# Leakage profile that radiates a prescribed beam

A grating in a silicon waveguide turns guided light into a beam that leaves the chip. The waveguide loses power on the way, so the later parts of the grating have less light to work with. The task is to find how strongly each part must leak for the beam to have a chosen intensity profile.

## Conventions and claim

Light enters at $x_a$, travels towards $+x$, and the grating ends at $x_b$. Either end may lie at infinity.

- $P(x)$ is the guided power, and $P_0$ is its value at $x_a$.
- $S(x)\ge 0$ is the wanted intensity profile, integrated across the width of the grating. It is continuous and normalised, $\int_{x_a}^{x_b}S\,dx=1$, so its unit is an inverse length.
- $F(x)=\int_{x_a}^{x}S(x')\,dx'$ rises from 0 to 1.
- $f$, with $0<f\le 1$, is the fraction of $P_0$ to be radiated.
- $\alpha(x)$ is the **power** leakage rate: the fraction of the local guided power that is radiated per unit length. The guided field amplitude therefore decays at the rate $\alpha/2$.

The grating is lossless (no absorption) and one-way (no reflected guided wave, and all leaked light leaves on the wanted side). The phase of the radiated field is taken to match that of the beam.

The claim is that, wherever $fF(x)<1$,

$$\boxed{\;\alpha(x)=\frac{S(x)}{1/f-F(x)}\;}$$

For $f=1$ the denominator is $1-F(x)$.

## Route 1: energy balance along the guide

Consider a short piece of grating between $x$ and $x+dx$.

**Predict.** How much power must this piece radiate? Write it with $f$, $P_0$ and $S$, before thinking about $\alpha$.

The whole beam carries $fP_0$, and a share $S\,dx$ of it must come from this piece. The piece radiates $fP_0S(x)\,dx$. Without absorption or reflection, the guided power falls by the same amount:

$$-\frac{dP}{dx}=fP_0S(x).$$

The right-hand side is known, so the equation can be integrated directly.

**Predict.** What guided power is left at $x$?

With $P(x_a)=P_0$ and $F(x_a)=0$,

$$P(x)=P_0\,[1-fF(x)].$$

Now bring in the leakage rate. By its definition, the same piece radiates $\alpha(x)P(x)\,dx$.

**Predict.** Equate the two expressions for the radiated power and solve for $\alpha$.

$$\alpha(x)=\frac{fP_0S(x)}{P(x)}=\frac{fS(x)}{1-fF(x)}=\frac{S(x)}{1/f-F(x)}.$$

This shows that the wanted beam requires this rate. It remains to show that a grating built with this rate gives the wanted beam.

**Predict.** Insert the rate into $dP/dx=-\alpha P$. Which logarithm appears?

Since $F'=S$,

$$\frac{d\ln P}{dx}=-\frac{fS}{1-fF}=\frac{d}{dx}\ln(1-fF).$$

Together with $P(x_a)=P_0$ this returns $P=P_0(1-fF)$. The radiated power per length is then $\alpha P=fP_0S$, as wanted. The rate is both necessary and sufficient.

**Quick check.** Take a flat beam, $S=1/L$ on $0\le x\le L$. Then $F=x/L$ and

$$\alpha(x)=\frac{1}{L/f-x}.$$

A flat beam needs a rising leakage rate. For $f=1$ the rate grows without bound at $x=L$, because the last piece must empty the guide.

## Route 2: a chain of couplers, solved from the far end

The second route works with field amplitudes and starts from the output. Divide the grating into cells with borders $x_a=x_0<x_1<\dots<x_N=x_b$. Treat cell $n$ as a lossless coupler between the guide and its own radiation port. Amplitudes are scaled so that their squares are powers in units of $P_0$, and the reference phases of the ports are chosen to make the coupler matrix real:

$$\begin{pmatrix} g_n\\ r_n\end{pmatrix}=\begin{pmatrix}\cos\theta_n&-\sin\theta_n\\ \sin\theta_n&\cos\theta_n\end{pmatrix}\begin{pmatrix} g_{n-1}\\ v_n\end{pmatrix}.$$

Here $g_{n-1}$ and $g_n$ are the guided amplitudes before and after the cell, $r_n$ is the radiated amplitude, and $v_n$ is the amplitude of light arriving from free space.

The outputs are prescribed:

$$r_n^2=f\,[F(x_n)-F(x_{n-1})],\qquad g_N^2=1-f,$$

with all $r_n$ and $g_n$ taken as non-negative.

**Predict.** The matrix is a rotation, so it can be inverted. Which condition on the inputs then fixes $\theta_n$?

The inverse gives

$$g_{n-1}=g_n\cos\theta_n+r_n\sin\theta_n,\qquad v_n=-g_n\sin\theta_n+r_n\cos\theta_n.$$

No light is sent in from free space, so $v_n=0$. The coupler must satisfy

$$r_n\cos\theta_n=g_n\sin\theta_n.$$

Run backwards, this condition says that the coupler merges the two amplitudes $g_n$ and $r_n$ completely into the guide.

**Predict.** What happens to the squares of the amplitudes under a rotation with $v_n=0$?

A rotation preserves the sum of squares, so $g_{n-1}^2=g_n^2+r_n^2$. Start at the far end and add the ports one by one:

$$g_{n-1}^2=(1-f)+f\,[1-F(x_{n-1})]=1-fF(x_{n-1}).$$

At the entrance this gives $g_0^2=1$, which is the input power in units of $P_0$. The prescribed outputs are thus consistent with a single guided input.

The first matrix equation with $v_n=0$ also gives $r_n=g_{n-1}\sin\theta_n$. The fraction of power that the cell takes from the guide is

$$\sin^2\theta_n=\frac{r_n^2}{g_{n-1}^2}=\frac{f\,[F(x_n)-F(x_{n-1})]}{1-fF(x_{n-1})}.$$

**Pause with three couplers.** Let three ports share all the input power equally. Predict the three power fractions, beginning with the last coupler.

The last coupler must take everything that reaches it, so its fraction is 1. The middle one serves itself and one equal successor, so its fraction is 1/2. The first serves three equal ports, so its fraction is 1/3. Equal outputs require unequal couplers.

**Predict.** How does the cell fraction become a rate per length?

Let one cell run from $x$ to $x+\Delta$, divide its fraction by $\Delta$, and let $\Delta$ shrink:

$$\alpha(x)=\lim_{\Delta\to0}\frac{1}{\Delta}\,\frac{f\,[F(x+\Delta)-F(x)]}{1-fF(x)}=\frac{fS(x)}{1-fF(x)}=\frac{S(x)}{1/f-F(x)}.$$

The limit uses $F'=S$, which holds because $S$ is continuous. This is the boxed result again.

## A Gaussian fibre mode

Take a model fibre mode whose footprint along the grating has the assumed radius $w=$ 5 µm, measured where the intensity has dropped by the factor $e^{-2}$. Put $x=0$ at its centre and let the model grating extend over the whole line. With $u=x/w$,

$$S=\frac{s(u)}{w},\qquad s(u)=\sqrt{\frac{2}{\pi}}\,e^{-2u^2},\qquad F=\frac{1+\operatorname{erf}(\sqrt2\,u)}{2}.$$

**Predict.** The beam is symmetric about its centre. Is the leakage profile symmetric too?

The numerator $S$ is symmetric, but the denominator $1/f-F$ falls steadily along the grating. At equal distances from the centre, the rate is therefore higher on the far side. The table gives the model's rates for two radiated fractions.

| $x/w$ | $F$ | $\alpha$ in 1/µm, $f=$ 0.9 | $\alpha$ in 1/µm, $f=1$ |
|---|---|---|---|
| −1 | 0.0228 | 0.0198 | 0.0221 |
| −1/2 | 0.159 | 0.102 | 0.115 |
| 0 | 0.500 | 0.261 | 0.319 |
| 1/2 | 0.841 | 0.359 | 0.610 |
| 1 | 0.977 | 0.161 | 0.949 |

### Where is the rate highest?

**Predict.** Differentiate $\ln\alpha$ with respect to $u$, using $s'=-4us$ and $dF/du=s$. What condition marks a maximum?

$$\frac{d\ln\alpha}{du}=-4u+\frac{s}{1/f-F}=-4u+\alpha w.$$

At a maximum, $\alpha w=4u$. To count the solutions, define

$$D(u)=4u\left(\frac1f-F\right)-s.$$

The rate rises where $D<0$ and falls where $D>0$. The derivative is

$$D'(u)=4\left(\frac1f-F\right)-4us+4us=4\left(\frac1f-F\right)>0,$$

so $D$ crosses zero at most once.

**Case $f<1$.** At the centre $D(0)=-s(0)<0$, and $D$ grows without bound for large $u$, because $1/f-F$ stays above $1/f-1>0$. There is one maximum, at a positive position $u_p$, and its height is $\alpha_p=4u_p/w$. For $f=$ 0.9 the model has its peak at $x=$ 2.25 µm, with $\alpha_p=$ 0.361 µm⁻¹.

**Case $f=1$.** Now $u(1-F)$ and $s$ both tend to zero for large $u$, so $D$ rises towards zero from below and stays negative. Hence $\alpha w>4u$ at every $u$. The rate keeps rising and has no upper bound, so no grating with a finite largest rate can turn all the input power into this full Gaussian.

The leakage rates for $f=1$ and $f=$ 0.9 are compared with the wanted profile $S$ along the grating, for the fixed radius $w=$ 5 µm. Although $S$ is symmetric about the centre, both rates are higher on the far side. The rate for $f=$ 0.9 peaks beyond the centre and then falls, whereas the rate for $f=1$ keeps rising even as $S$ fades.

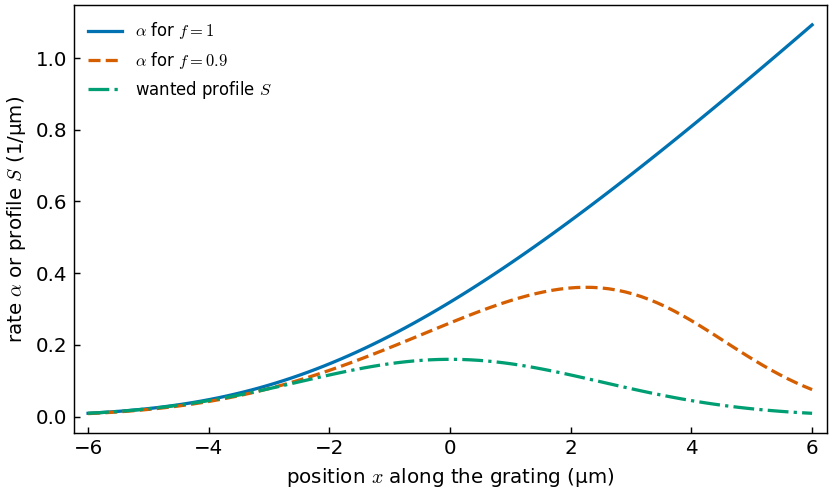

### Design question: the rate has a ceiling

Suppose the model grating can reach rates up to an assumed $\alpha_{\max}=$ 0.3 µm⁻¹.

**Predict.** Which radiated fraction makes the peak just touch this ceiling?

At fixed $x$ with $S>0$, the rate rises with $f$, so the height of the peak rises with $f$ as well. The largest permitted fraction puts the peak at the ceiling. From $\alpha_{\max}w=4u_b$ the peak position is $u_b=\alpha_{\max}w/4$, and $D(u_b)=0$ gives

$$\frac{1}{f_{\max}}=F(u_b)+\frac{s(u_b)}{4u_b}.$$

For the assumed values, $f_{\max}=$ 0.851. The remaining fraction 0.149 of the input power stays in the guide.

## What if depletion is forgotten?

A designer aims for $f=1$ but sets $\alpha=S$, leaving out the denominator.

**Predict.** Does the grating still radiate all the power, and does the beam keep its shape?

The guided power is now $P=P_0e^{-F}$, so the radiated profile is $P_0Se^{-F}$. Its early part is favoured over its late part. The total radiated fraction is

$$\int_0^1e^{-F}\,dF=1-e^{-1},$$

which is 63.2 percent. The part that enters the wanted beam follows from projecting the radiated amplitude $\sqrt{Se^{-F}}$ onto the normalised beam amplitude $\sqrt S$. The two fields are taken to have matched phases and, at every $x$, the same normalised field profile across the width of the grating:

$$\left(\int_{x_a}^{x_b}\sqrt{Se^{-F}}\sqrt S\,dx\right)^2=\left(\int_0^1e^{-F/2}\,dF\right)^2=4\left(1-e^{-1/2}\right)^2.$$

This is 61.9 percent of the input power. Both results hold for any normalised $S$, because $F$ has replaced $x$ as the integration variable.

## What each route assumes

**Both routes** assume steady light in one guided mode, no absorption, no reflected guided wave, leakage to one side, and a continuous profile $S$. Both determine the intensity profile and take the phase of the beam as already matched.

**Route 1** needs conservation of energy and a local leakage law: the power radiated at $x$ is $\alpha(x)$ times the guided power at $x$. It uses no field amplitudes.

**Route 2** needs linear fields and a separate radiation port for each cell, so that light radiated by one cell does not re-enter through another. It also needs zero input from free space. In place of a differential equation, it uses the inverse of each lossless coupler and obtains the rate as the limit of small cells.